# A vibronic coupling constant from five absorption lines

## Data and premises

**Lecturer:** Take a model point defect in a nitride film, with an absorption band made of resolved lines. The table lists the first five. All readings in this problem are made up for the exercise and rounded as data are. The position $E_v$ is the centroid of line $v$, and $A_v$ is its area, in an arbitrary unit, after the absorption has been divided by the photon energy.

| $v$ | $E_v$ (meV) | $A_v$ |
|---|---|---|
| 0 | 2933 | 412 |
| 1 | 3006 | 358 |
| 2 | 3080 | 163 |
| 3 | 3155 | 52.1 |
| 4 | 3228 | 11.5 |

Each position has a standard deviation $\sigma_E$ of 1 meV, and each $\ln A_v$ has a standard deviation $r$ of 0.03. We take these errors, rounding included, as Gaussian and independent. Find the vibrational frequency, the coupling constant and the vertical excitation energy, each with its error.

**Student:** Ten numbers don't define a coupling constant until there is a Hamiltonian. Which one am I supposed to invert?

**Lecturer:** The linear vibronic coupling model. Set $\hbar=1$, so that frequencies are energies. Use dimensionless normal coordinates with $[Q_j,P_j]=i$, and count energy from the lowest vibrational level $|0\rangle$ of the electronic ground state. That state has the Hamiltonian

$$H_0=\sum_j \frac{w_j}{2}\left(P_j^2+Q_j^2-1\right),$$

and two diabatic excited states have

$$H=H_0\,\mathbf 1+\begin{pmatrix}E_{\rm vert}+\sum_j\kappa_jQ_j&\lambda Q_c\\ \lambda Q_c&E'+\sum_j\kappa'_jQ_j\end{pmatrix}.$$

Modes with a nonzero gradient $\kappa_j$ or $\kappa'_j$ are tuning modes, and $Q_c$ is the coupling mode. We assume $\lambda=0$, so the first excited state evolves by itself under the upper diagonal element of $H$, which I call $H_1$.

We also assume zero temperature, a dark second state, a transition dipole independent of the coordinates (the Condon approximation) and a constant refractive index. By the golden rule, each area is then proportional to the squared overlap of $|0\rangle$ with a vibrational eigenstate of $H_1$. For now keep one tuning mode and drop its index.

## The forward problem

**Student:** A linear term just moves the parabola. Why should that give a whole series of lines?

**Lecturer:** Because the initial state doesn't move with it. Complete the square:

$$\frac w2Q^2+\kappa Q=\frac w2\left(Q+\frac\kappa w\right)^2-\frac{\kappa^2}{2w}.$$

The minimum moves to $Q_0=-\kappa/w$ and drops by the relaxation energy $E_{\rm rel}=\kappa^2/(2w)$, while the curvature stays the same. With $a=(Q+iP)/\sqrt2$, define

$$b=a+d,\qquad d=\frac{\kappa}{\sqrt2\,w},\qquad S=d^2=\frac{\kappa^2}{2w^2}.$$

Here $S$ is the Huang–Rhys factor, and $E_{\rm rel}=Sw$. Since $w\,b^\dagger b=w\,a^\dagger a+\kappa Q+Sw$, we have $H_1=E_{\rm vert}-Sw+w\,b^\dagger b$. The lines therefore lie at

$$E_v=\varepsilon+vw,\qquad \varepsilon=E_{\rm vert}-Sw.$$

Now $a|0\rangle=0$ implies $b|0\rangle=d\,|0\rangle$. The eigenstates of $H_1$ are $|\tilde v\rangle=(b^\dagger)^v|\tilde 0\rangle/\sqrt{v!}$, so

$$\langle\tilde v|0\rangle=\frac{d^{\,v}}{\sqrt{v!}}\,\langle\tilde 0|0\rangle .$$

The squared overlaps must sum to one, which fixes $|\langle\tilde0|0\rangle|^2=e^{-S}$. The line weights form a Poisson distribution:

$$p_v=e^{-S}\,\frac{S^v}{v!}.$$

**Student:** Then $E_{\rm vert}$ need not coincide with any line. What feature of the band is it?

**Lecturer:** Its mean. To see that, form the autocorrelation function, whose Fourier transform is the spectrum:

$$C(t)=\langle0|e^{-iH_1t}|0\rangle=\sum_v p_v\,e^{-i(\varepsilon+vw)t}=e^{-i\varepsilon t}\exp\left[S\left(e^{-iwt}-1\right)\right].$$

Substitute $\varepsilon=E_{\rm vert}-Sw$. With several tuning modes, the terms of $H_1$ for different modes commute and $|0\rangle$ is a product, so their factors multiply:

$$C(t)=e^{-iE_{\rm vert}t}\exp\left[\sum_jS_j\left(e^{-iw_jt}-1+iw_jt\right)\right].$$

The cumulants $K_n$ of the spectrum are defined by $\ln C=\sum_{n\ge1}K_n(-it)^n/n!$. The term $iw_jt$ cancels the linear term of each exponential, leaving

$$K_1=E_{\rm vert},\qquad K_2=\sum_jS_jw_j^2=\frac12\sum_j\kappa_j^2,\qquad K_3=\sum_jS_jw_j^3 .$$

These are the mean, the variance and the third central moment of the band.

## The inversion

**Student:** For one mode $p_1/p_0=S$. I divide two areas, get $S=$ 0.869, and I'm done. Why use the other three?

**Lecturer:** Your logarithm is the difference of two independent readings, so your relative error is $\sqrt2\,r$ and your error in $S$ is 0.037. To use all five, write $A_v=Np_v$ with an unknown scale $N$ and remove the factorial:

$$y_v=\ln(v!\,A_v)=(\ln N-S)+vB,\qquad B=\ln S .$$

Both $E_v$ and $y_v$ are now straight lines in $v$, with slopes $w$ and $B$. For five readings $z_v$ with equal errors $\sigma$, write the line as $\bar z+m(v-2)$. Because $\sum(v-2)=0$ and $\sum(v-2)^2=10$, minimizing the squared residuals gives

$$\bar z=\frac15\sum_{v=0}^4z_v,\qquad m=\frac{2(z_4-z_0)+(z_3-z_1)}{10}.$$

Both are linear in the readings, so

$$\operatorname{Var}\bar z=\frac{\sigma^2}{5},\qquad \operatorname{Var}m=\frac{\sigma^2}{10},\qquad \operatorname{Cov}(\bar z,m)=\frac{\sigma^2}{50}\sum_{v=0}^4(v-2)=0 .$$

Thus $\sigma_w=\sigma_E/\sqrt{10}$ and $\sigma_B=r/\sqrt{10}$. Your two-line estimate has an error $\sqrt{20}$ times as large.

**Student:** The positions give a mean $\bar E$ of 3080.4 meV and a slope $w$ of 73.9 meV, so $\varepsilon=\bar E-2w$ is 2932.6 meV. The areas give $B=$ -0.0937 and $S=$ 0.911. Then I invert the definitions:

$$|\kappa|=w\sqrt{2S},\qquad E_{\rm rel}=Sw,\qquad E_{\rm vert}=\bar E+(S-2)w .$$

That makes $|\kappa|$ equal to 99.7 meV, $E_{\rm rel}$ equal to 67.3 meV and $E_{\rm vert}$ equal to 2999.9 meV. But a straight line can be fitted to anything. Where could these data have contradicted you?

**Lecturer:** In the residuals. Each fit has five readings and two parameters. Under our premises the sum of squared residuals divided by $\sigma^2$ follows a $\chi^2$ distribution with three degrees of freedom, whose mean is 3 and whose standard deviation is $\sqrt6$. The positions give 1.1 and the areas give 2.7. Neither exceeds the mean, so the data are consistent with equal spacings and Poisson weights.

**Student:** Suppose the true first line was missed and every label is too low by one. The spacings wouldn't notice.

**Lecturer:** The areas would. You would have to fit $\ln[(v+1)!\,A_v]=y_v+\ln(v+1)$, and the added term is curved. That fit gives $\chi^2=$ 77, more than ten standard deviations above the mean, so we reject that labeling.

The logarithm $y_v=\ln(v!\,A_v)$ is plotted against $v$, together with the relabeled values $y_v+\ln(v+1)$ and the least-squares line for each set. With our labels, the points follow a line of slope $B=$ -0.0937, with a scatter comparable to $r=$ 0.03. The relabeled points bend: they lie below their line at both ends and above it in between, by several times $r$.

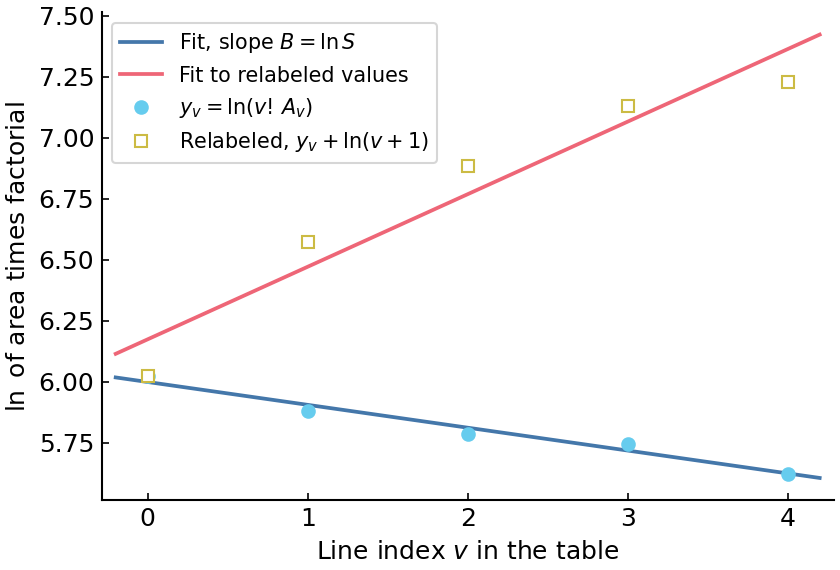

## How the errors carry through

**Student:** The coupling depends on both slopes. Do I just add their percentage errors?

**Lecturer:** Differentiate first. We work to first order in the errors, where

$$\frac{\delta|\kappa|}{|\kappa|}=\frac{\delta w}{w}+\frac{\delta B}{2},\qquad \frac{\delta E_{\rm rel}}{E_{\rm rel}}=\frac{\delta w}{w}+\delta B .$$

Positions and areas have independent errors, so the cross terms vanish when you square and average:

$$\frac{\sigma_\kappa^2}{\kappa^2}=\frac{\sigma_w^2}{w^2}+\frac{\sigma_B^2}{4},\qquad \frac{\sigma_{\rm rel}^2}{E_{\rm rel}^2}=\frac{\sigma_w^2}{w^2}+\sigma_B^2 .$$

In the same way $\sigma_S=S\sigma_B$, and $|Q_0|=\sqrt{2S}$ has the relative error $\sigma_B/2$. For $|\kappa|$ the spacing contributes 0.43 percent and the areas contribute 0.47 percent. Added in quadrature, they give 0.64 meV.

**Student:** Then I do the same with $E_{\rm vert}=\varepsilon+Sw$. The intercept has variance $\sigma_E^2/5+4\sigma_E^2/10=3\sigma_E^2/5$. I add $\sigma_{\rm rel}^2$, take the root and get 1.04 meV.

**Lecturer:** That treats $\varepsilon$ and $w$ as independent, but they come from the same readings. A slope that is too steep lowers the intercept: $\varepsilon=\bar E-2w$ gives $\operatorname{Cov}(\varepsilon,w)=-\sigma_E^2/5$. Use the uncorrelated quantities $\bar E$, $w$ and $B$ instead:

$$\delta E_{\rm vert}=\delta\bar E+(S-2)\,\delta w+Sw\,\delta B,$$

$$\sigma_{\rm vert}^2=\frac{\sigma_E^2}{5}+(S-2)^2\,\frac{\sigma_E^2}{10}+(Sw)^2\sigma_B^2 .$$

The error is 0.85 meV. Your variance lacks the term $2S\operatorname{Cov}(\varepsilon,w)=-2S\sigma_E^2/5$, which is why it came out larger.

**Student:** You showed that $E_{\rm vert}$ is the mean of the band. Why not average the five positions with their areas as weights and skip the fits?

**Lecturer:** Because the mean includes the lines beyond the table. Let $W=\sum_{v=0}^4p_v$. The identity $vp_v=Sp_{v-1}$ gives $\sum_{v=0}^4vp_v=S(W-p_4)$, so even error-free readings would yield

$$\frac1W\sum_{v=0}^4p_vE_v=E_{\rm vert}-Sw\,\frac{p_4}{W}.$$

With our $S$, the missing lines hold 0.25 percent of the band, yet omitting them lowers the mean by 0.78 meV. That is more than half of $\sigma_{\rm vert}$, and repeating the readings doesn't reduce it. The fit escapes this bias because $N$ is a free parameter, so the areas need not add up to the whole band.

## An error the residuals cannot show

**Student:** You've assumed independent errors in the areas. If the detector's gain drifts across the band, they all go wrong together. Wouldn't $\chi^2$ warn me?

**Lecturer:** Not if the gain is exponential in the photon energy. The lines are equally spaced, so let area $v$ carry a factor $e^{\tau v/4}$, where $\tau$ is the logarithm of the gain ratio between the last line and the first. Then $y_v$ gains $\tau v/4$, which is itself linear in $v$. The residuals are unchanged, and you infer

$$S_{\rm app}=S\,e^{\tau/4},\qquad |\kappa|_{\rm app}=|\kappa|\,e^{\tau/8}.$$

An exponentially tilted Poisson distribution is, after normalization, another Poisson distribution.

**Student:** So these five areas can't separate $S$ from $\tau$, and the error you quoted is conditional on a flat gain.

**Lecturer:** Yes, and we need another reading. Suppose a calibration gives $\tau=0$ with a standard deviation $\sigma_\tau$ of 0.08, independent of the other errors. Since $\delta B$ gains $\delta\tau/4$, replace the slope variance in every error formula by

$$\sigma_B^2=\frac{r^2}{10}+\frac{\sigma_\tau^2}{16}.$$

The calibration supplies 82 percent of this variance. The error of $|\kappa|$ rises to 1.18 meV and that of $E_{\rm vert}$ to 1.59 meV. Even with $r=0$, the error of $|\kappa|$ would remain 1.08 meV, so removing the calibration error would gain more than removing the scatter of the areas.

**Student:** Can the defect itself supply the calibration?

**Lecturer:** It can if it emits from the relaxed level $|\tilde0\rangle$ and the same exponential gain extends over the emission band. From $a|\tilde0\rangle=-d\,|\tilde0\rangle$, the emission lines have the same weights $p_v$, once the spectrum of photon counts is divided by the cube of the photon energy. They lie at $\varepsilon-vw$, so they run down the gain curve and give $Se^{-\tau/4}$. The geometric mean of the two apparent values is $S$.

## The sign of the coupling

**Student:** You keep writing $|\kappa|$. The sign decides which way the atoms move. How precise must the spectrum be to give it?

**Lecturer:** No precision is enough. The transformation $Q\to-Q$, $P\to-P$ leaves $H_0$ and $|0\rangle$ unchanged and reverses $\kappa$, so both signs give the same spectrum. The sign has meaning once we fix a direction, so let positive $Q$ move the defect's neighbors outward.

The gap between the two potential curves is $\Delta(Q)=E_{\rm vert}+\kappa Q$. Suppose an electronic-structure calculation evaluates it at $Q=\pm q$, with $q=$ 0.5. The made-up results are 3068 meV at $+q$ and 3172 meV at $-q$. Each has an independent error $\sigma_\Delta$ of 5 meV, and they share an unknown offset.

**Student:** With an unknown offset I can't use either value.

**Lecturer:** You can use their difference, in which the offset cancels:

$$\kappa_{\rm calc}=\frac{\Delta(q)-\Delta(-q)}{2q},\qquad \sigma_{\rm calc}=\frac{\sigma_\Delta}{\sqrt2\,q}.$$

This gives -104 ± 7 meV. It is negative by more than ten standard deviations, and its magnitude agrees with the spectroscopic one within $\sigma_{\rm calc}$. We take the sign from the calculation and the magnitude from the spectrum, whose error is smaller. Then $Q_0=-\kappa/w$ is positive: the neighbors in our model relax outward.

## The other modes

**Student:** The Hamiltonian had many modes, and you kept one. Couldn't a low-frequency mode hide inside the lines and spoil everything?

**Lecturer:** Add one, with parameters $w_s$, $\kappa_s$ and $S_s$. It multiplies $C(t)$ by $\exp[S_s(e^{-iw_st}-1+iw_st)]$, and a product in time is a convolution in energy. Each line becomes a copy of one distribution, with unit area, zero mean and variance $s^2=\kappa_s^2/2$. Provided each copy is assigned wholly to its own line, areas and centroids stay as they were. Our $w$, $S$, $\kappa$ and $E_{\rm vert}$ all survive.

The meaning of $\varepsilon$ does change. It is now the centroid of the first cluster, and the zero-phonon line lies below it by

$$S_sw_s=\frac{s^2}{w_s}.$$

**Student:** Then give me the line width and I'll locate the zero-phonon line too.

**Lecturer:** Take a root-mean-square width $s$ of 6.0 ± 0.3 meV, with the instrument's contribution removed, and attribute it to that one mode. You get $|\kappa_s|=\sqrt2\,s$, which is 8.5 ± 0.4 meV, but you don't get $w_s$. An assumed frequency of 3 meV puts the zero-phonon line 12 meV below $\varepsilon$. An assumed frequency of 6 meV puts it 6 meV below, with the same width. To distinguish these two models you could measure the third central moment of a line, which is $s^2w_s$.

**Student:** One premise is left. Couldn't I avoid assuming $\lambda=0$ by reading the couplings from the variance of the whole band?

**Lecturer:** Apply the full $H-E_{\rm vert}$ to the initial state, which is $|0\rangle$ on the first excited state. You obtain $\sum_j\kappa_jQ_j|0\rangle$ on that state and $\lambda Q_c|0\rangle$ on the second. Both parts are orthogonal to the initial state, so the mean is still $E_{\rm vert}$. The variance is the squared norm, and $\langle0|Q_jQ_k|0\rangle=\delta_{jk}/2$ gives

$$K_2=\frac12\left(\sum_j\kappa_j^2+\lambda^2\right).$$

The variance fixes this sum and cannot divide it between tuning and coupling. Our value of $\kappa$ comes from the Poisson weights, which we derived for $\lambda=0$.

## The inferred parameters

**Student:** Then my answer is conditional on an uncoupled state, harmonic modes with unchanged frequencies, a constant transition dipole and zero temperature. For the resolved mode of the model defect, with errors to first order, it reads:

| Parameter | Value | Error from scatter | Error including calibration |
|---|---|---|---|
| $w$ (meV) | 73.90 | 0.32 | 0.32 |
| $S$ | 0.911 | 0.009 | 0.020 |
| $\kappa$ (meV) | -99.7 | 0.6 | 1.2 |
| $Q_0$ | 1.349 | 0.006 | 0.015 |
| $E_{\rm rel}$ (meV) | 67.3 | 0.7 | 1.5 |
| $E_{\rm vert}$ (meV) | 2999.9 | 0.9 | 1.6 |

Since $S<1$ and $p_{v+1}/p_v=S/(v+1)$, the first line is the strongest. The vertical energy lies $Sw$ above it, between the first line and the second.